\section*{Instant front kinetics in the gel-layer model of resist stripping}

\textbf{Model.} A polystyrene film in toluene. Solvent turns dry polymer into gel at an inner front; the gel dissolves at its outer face.

\textbf{Conventions.} All thicknesses and speeds are counted in dry polymer, so swelling does not change them. $L(t)$ is the gel thickness, with $L(0)=0$. The inner front moves at speed $v$. The outer face recedes at constant $R$ from $t=0$. Then
\begin{equation}
\frac{dL}{dt}=v-R .
\end{equation}

\subsection*{1. Where the assumption enters}

Premises for the gel: constant diffusivity $D$ and a solvent flux $J$ that is uniform across the layer. Solvent concentration is $c_s$ at the outer face and $c_i$ at the front. Swelling a unit volume of dry polymer takes up a fixed amount $n$ of solvent. Hence
\begin{equation}
J=\frac{D(c_s-c_i)}{L}=nv .
\end{equation}

One more relation is needed to fix $c_i$. Let the front stall at a threshold $c_0<c_s$.

\textbf{The assumption:} the front responds instantly, so $c_i=c_0$ at any speed. This gives
\begin{equation}
v=\frac{B}{L},\qquad B=\frac{D(c_s-c_0)}{n}.
\end{equation}

Inserting this in the balance and integrating from $L=0$:
\begin{equation}
t_0(L)=-\frac1R\left[L+L_*\ln\!\left(1-\frac{L}{L_*}\right)\right],\qquad L_*=\frac BR .
\end{equation}

As $t\to\infty$ in a thick film, $L\to L_*$ and both fronts move at $R$. The price of the assumption shows at the start: $v\to\infty$ as $L\to0$.

\subsection*{2. Dropping it}

Give the front a finite response, linear in the excess over threshold:
\begin{equation}
v=\kappa(c_i-c_0).
\end{equation}

Eliminate $c_i$ with $c_s-c_i=nvL/D$. The two concentration drops add, $c_s-c_0=nvL/D+v/\kappa$, so
\begin{equation}
v=\frac{B}{L+\lambda},\qquad \lambda=\frac{D}{n\kappa}=\frac Bk,\qquad k=\kappa(c_s-c_0).
\end{equation}

Here $k$ is the front speed at $L=0$. The front resists like an extra gel thickness $\lambda$. Gel grows from $L=0$ if $k>R$, which is taken from here on.

\textbf{Steady state.} Setting $v=R$:
\begin{equation}
L_\infty=L_*-\lambda=L_*(1-\varepsilon),\qquad \varepsilon=\frac{\lambda}{L_*}=\frac Rk .
\end{equation}
The gel is thinner by $\lambda$; the steady rate is still $R$.

\textbf{Transient.} Separate variables:
\begin{equation}
R\,dt=\frac{L+\lambda}{L_\infty-L}\,dL .
\end{equation}
Since $L_\infty+\lambda=L_*$, integration gives
\begin{equation}
t(L)=-\frac1R\left[L+L_*\ln\!\left(1-\frac{L}{L_*-\lambda}\right)\right].
\end{equation}

\textbf{First correction.} Put $x=L/L_*$. The delay in reaching a given $L$ is
\begin{equation}
t-t_0=\frac{L_*}{R}\left[\ln(1-\varepsilon)-\ln\!\left(1-\frac{\varepsilon}{1-x}\right)\right].
\end{equation}
For $\varepsilon<1-x$ both logarithms can be expanded. To first order in $\varepsilon$,
\begin{equation}
\delta t=\frac{L_*}{R}\,\frac{\varepsilon x}{1-x}=\frac{\lambda L}{R(L_*-L)} .
\end{equation}

For $L\to0$, $t_0\to L^2/(2B)$ and $\delta t\to L/k$. Their ratio $2\lambda/L$ grows without bound, so the earliest gel growth is set by the front response.

\subsection*{3. Effect on a film of finite thickness}

The inner front has reached depth $s=L+Rt$. From the solution for $t(L)$,
\begin{equation}
L(s)=(L_*-\lambda)\left(1-e^{-s/L_*}\right).
\end{equation}
At equal depth $s$, the gel is thinner by the same fraction $\varepsilon$ throughout.

For a film of initial thickness $H$, the dry core vanishes at $s=H$:
\begin{equation}
t_c=\frac{H-L(H)}{R}.
\end{equation}
The finite front response delays this by
\begin{equation}
\Delta t_c=\frac{\lambda}{R}\left(1-e^{-H/L_*}\right).
\end{equation}

If the remaining gel keeps dissolving at $R$, the film is gone at $H/R$. That time does not contain $\lambda$.

\subsection*{4. Size in the model film}

Take $H=1000$~nm and the assumed parameters $B=2000$~nm$^2$/s, $R=10$~nm/s and $k=100$~nm/s. The results below belong to this model film. They give $\lambda=20$~nm and $\varepsilon=0.100$.

\begin{center}
\begin{tabular}{lcc}
Quantity & instant front & finite response \\
\hline
steady gel thickness (nm) & 200 & 180 \\
time to $L=L_*/2$ (s) & 3.86 & 6.22 \\
dry core vanishes (s) & 80.1 & 82.1 \\
film gone (s) & 100 & 100
\end{tabular}
\end{center}

\begin{itemize}
\item Steady gel thickness: lower by 10\%.
\item Time to $L_*/2$: the first-order delay is 2~s and the full delay 2.36~s. The full delay is 61.0\% of $t_0$.
\item Core lifetime: longer by 1.99~s, or 2.48\%.
\item Steady rate and total stripping time: unchanged.
\end{itemize}

In this film the assumption thus matters more for the time to half the ideal gel thickness than for the lifetime of the dry core.

Inverting $t_0(L)$ and $t(L)$ gives the gel thickness against time, plotted here on a logarithmic time axis for $B=2000$ nm$^2$/s, $R=10$ nm/s and, for the finite response, $k=100$ nm/s. The finite response delays the crossing of $L_*/2$ from 3.86 s to 6.22 s. At late times the curves level off towards 200 nm for the instant front and 180 nm for the finite response.

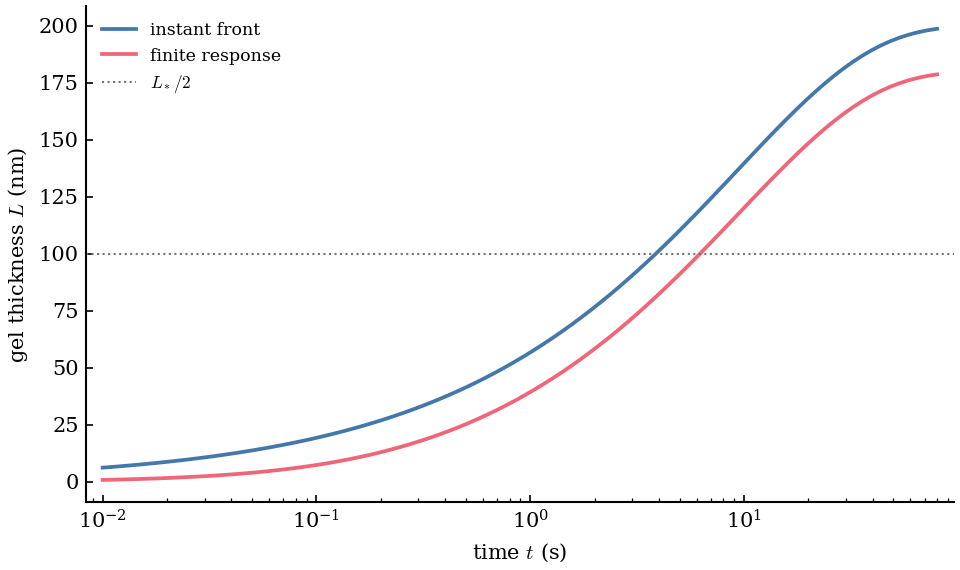

